# One more temperature

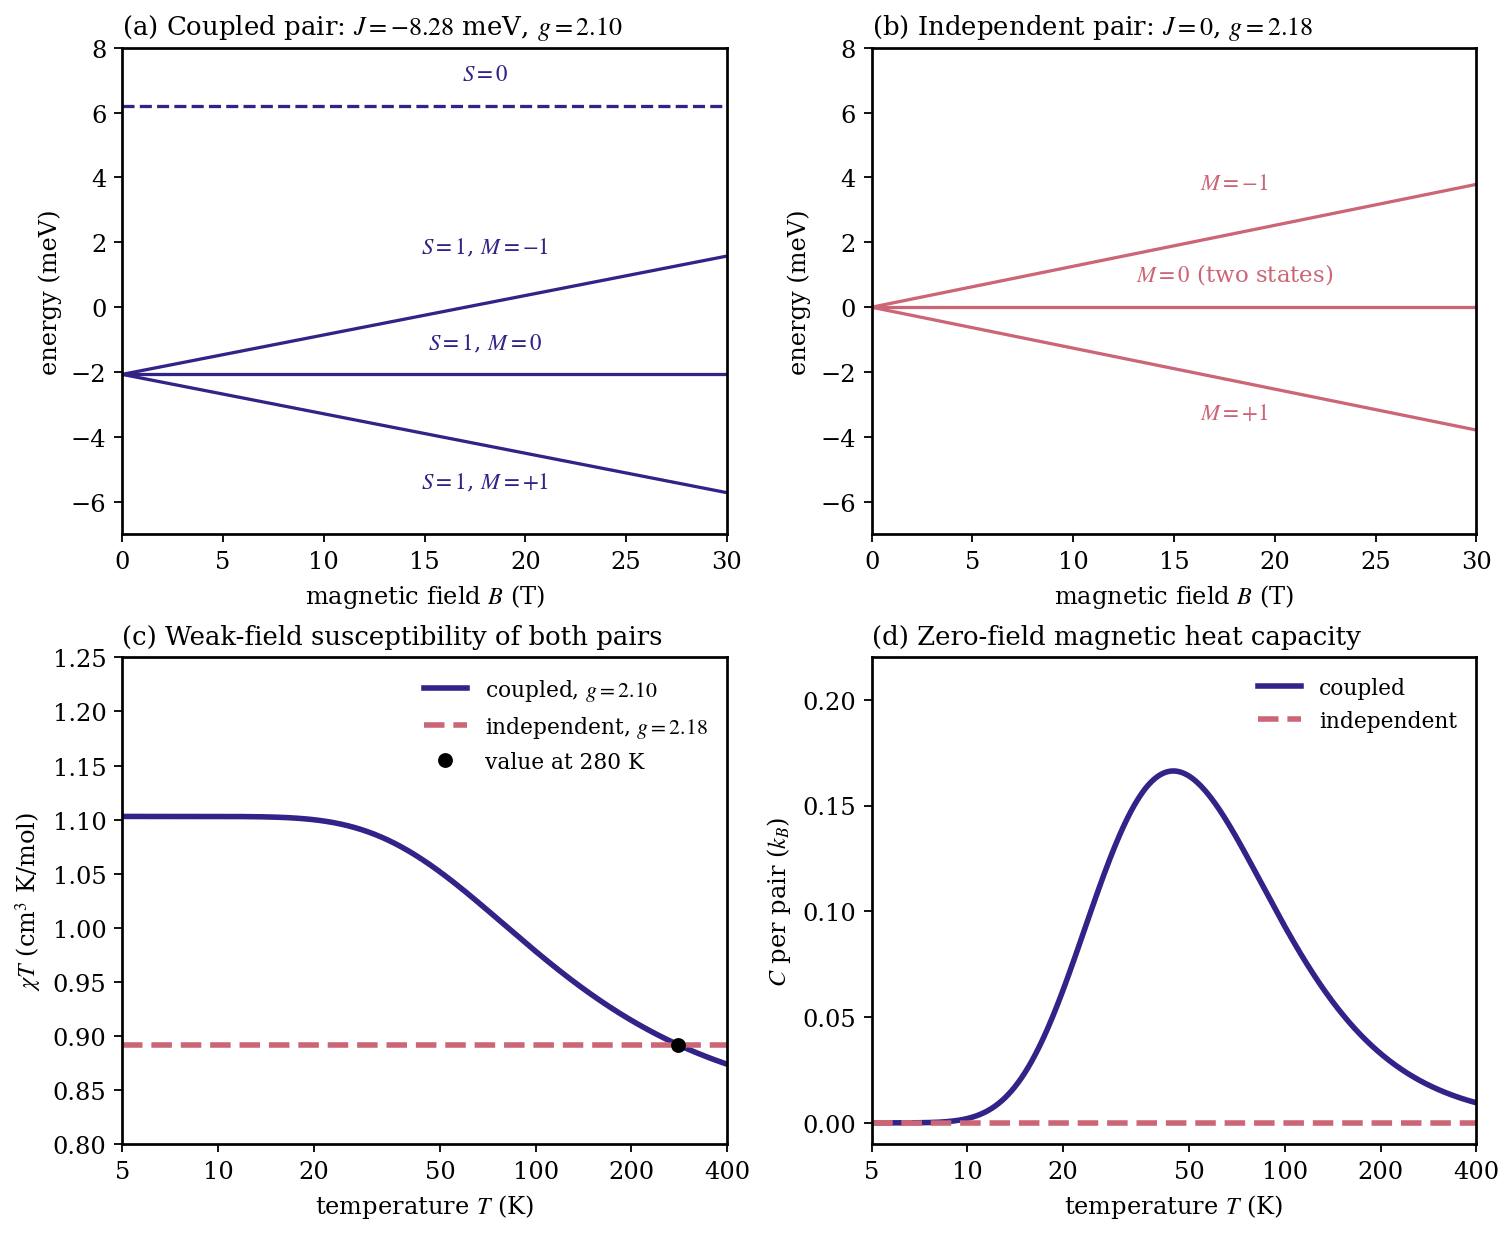

A model material contains pairs of spin-½ electrons. Suppose its susceptibility $\chi$ per mole of pairs, multiplied by temperature $T$, has been measured at 280 K and gave the black dot in panel (c). Two explanations fit:

- **Coupled:** the spins in each pair interact with strength $J$; here the negative sign favours parallel spins.
- **Independent:** the spins ignore each other, but have a slightly larger $g$, the factor that sets their magnetic moment.

You may measure the same sample once more, at 400, 100, 20 or 5 K. The magnetometer's calibration may be wrong by a constant factor, so you will use only the ratio

$$R=\frac{\chi T\text{ at the new temperature}}{\chi T\text{ at 280 K}}.$$

## Questions

1. Cooling is expensive. Which is the warmest choice that gives essentially the greatest contrast between the explanations? Predict $R$ for each.
2. Use panel (a) at zero field to explain why further cooling gains almost nothing. Take $k_B=0.0862$ meV/K.
3. Could a different $g$ rescue the independent explanation if $R$ came out as predicted for coupled pairs?
4. Is a field of 1 T weak enough for your measurement? Compare the magnetic splitting with $k_BT$.

## Worked solution

**1.** Choose 20 K. The solid curve has almost reached its plateau there, at about 1.10, while both curves pass through about 0.89 at 280 K. Thus

$$R_{\text{coupled}}\approx\frac{1.10}{0.89}\approx1.24,\qquad R_{\text{independent}}=1.$$

At 100 K the gap between the curves is less than half as large, and at 400 K it is tiny.

**2.** At zero field, three $S=1$ states meet near −2.1 meV; the single $S=0$ state lies near 6.2 meV. The gap is 8.3 meV, whereas $k_BT=1.72$ meV at 20 K. The fraction of pairs in the upper state is

$$\frac{e^{-8.3/1.72}}{3+e^{-8.3/1.72}}\approx0.003.$$

Only about 0.3% of pairs remain in the non-magnetic state, so cooling to 5 K has almost nothing left to remove.

**3.** No. Changing $g$ multiplies $\chi T$ by the same factor at both temperatures, and that factor cancels in $R$. Independent spins give $R=1$ for every constant $g$. The second measurement therefore tests the coupling without requiring $g$ to be known.

**4.** Yes. In panel (a), the $M=-1$ line rises by about 3.7 meV over 30 T, or 0.12 meV per tesla. At 1 T and 20 K, the splitting is only $0.12/1.72\approx0.07$ of $k_BT$. At 5 K it would be about 0.28 of $k_BT$, so the warmer choice also keeps the measurement closer to the weak-field limit.

**The plan:** measure at 20 K in 1 T, then divide by the 280 K value. Between these two models, a ratio near 1.24 selects coupling; a ratio near 1 selects independence.